Solution key: phosphorus diffusion in an oxide under steam

Problem. A model oxide containing dilute phosphorus is in equilibrium with steam at 1000 °C. Its dry diffusivity is assumed to be D_dry = 10⁻¹⁶ cm²/s. At a water pressure p₁ = 0.25 atm the given total diffusivity is D₁ = 5 × 10⁻¹⁶ cm²/s. Find D₂ at p₂ = 1 atm, if an assisted jump needs one SiOH group (m = 1).

Premises. Steam is an ideal gas. Water enters the network through

H₂O + Si–O–Si ⇌ 2 SiOH,

and the groups are dilute and independent. Dry and assisted jumps are uncorrelated and run in parallel, so their contributions to D add. Temperature is fixed. Let θ be the number of SiOH groups per original bridge.

Attempt (WRONG)

(1) Each reacted H₂O molecule makes two SiOH groups.
(2) The amount of reacted water is proportional to p, hence θ ∝ p.
(3) With m = 1 the assisted part of D is proportional to θ, hence to p.
(4) D₂ = D_dry + (D₁ − D_dry)(p₂/p₁) = 1.70 × 10⁻¹⁵ cm²/s. (WRONG)

Symptom

At fixed temperature and dilute groups, mass action requires θ²/p to be the same at both pressures. With θ ∝ p this quotient is proportional to p, so it comes out 4 times as large at p₂ as at p₁. The attempt contradicts the equilibrium it started from.

Faulty line

Line (2) is at fault. Line (1) is correct stoichiometry: it fixes the ratio of groups made to molecules reacted, but not how many molecules react at a given pressure. That number follows from the equilibrium, in which two groups must meet to release one molecule.

Mended derivation

Each reaction consumes one bridge and makes two groups, so the fraction of bridges left is 1 − θ/2. With an equilibrium constant K in units of inverse pressure,

θ² = K p (1 − θ/2).

For θ ≪ 1 the bracket tends to 1, and

θ = √(K p).

A jump needs SiOH at m positions. Each is occupied independently with a probability proportional to θ, so all m are occupied with a probability proportional to θᵐ. With a constant B for the assisted jumps at this temperature,

D = D_dry + B θᵐ = D_dry + A p^(m/2), where A = B K^(m/2).

For m = 1 the enhancement D − D_dry follows the square root of pressure. Taking its ratio at the two pressures removes A:

D₂ = D_dry + (D₁ − D_dry) √(p₂/p₁) = 9.00 × 10⁻¹⁶ cm²/s.

Size of the error

The attempt overstates the enhancement by the factor √(p₂/p₁) = 2. Since D_dry is unaffected, the total diffusivity is too large by the smaller factor 1.89, an excess of 88.9 %.

The plot below shows D₂ from the mended derivation and from the attempt as p₂ varies, with the temperature fixed at 1000 °C, D_dry at 10⁻¹⁶ cm²/s, and D₁ at 5 × 10⁻¹⁶ cm²/s for p₁ = 0.25 atm. The two curves agree at zero pressure and at p₁. Between these pressures the attempt gives too small a diffusivity, and above p₁ too large a one, with a gap that widens as the pressure rises.

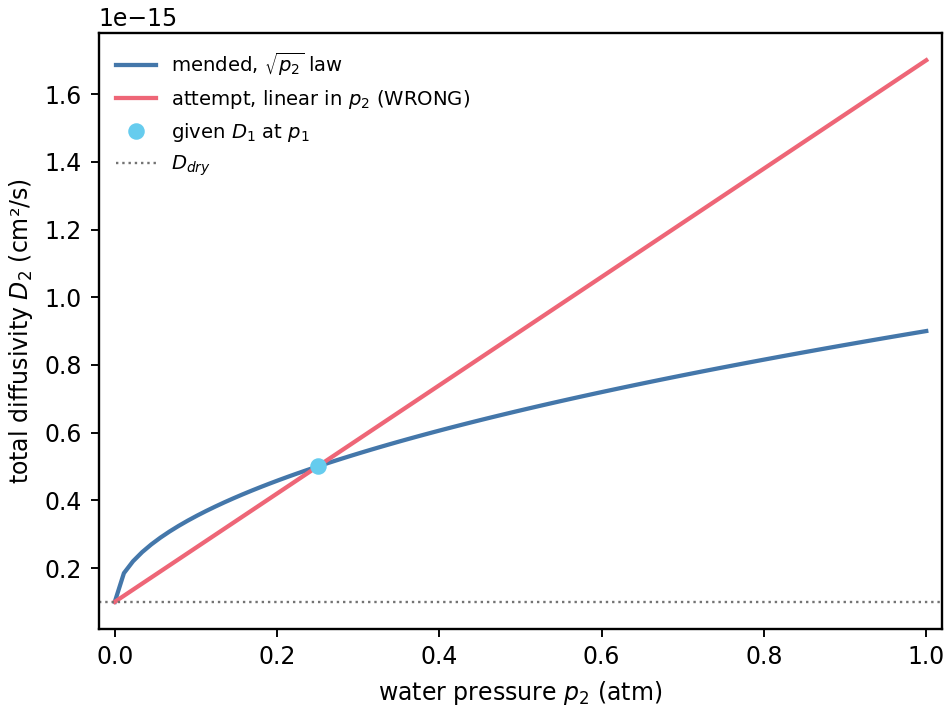

For a steam anneal of 3600 s at p₂ with constant D, the diffusion length √(D₂t) is 18 nm, while the attempt gives 24.7 nm. Both lengths belong to the model oxide, since they rest on the assumed D_dry and the given D₁.

Answer: D₂ = 9.00 × 10⁻¹⁶ cm²/s.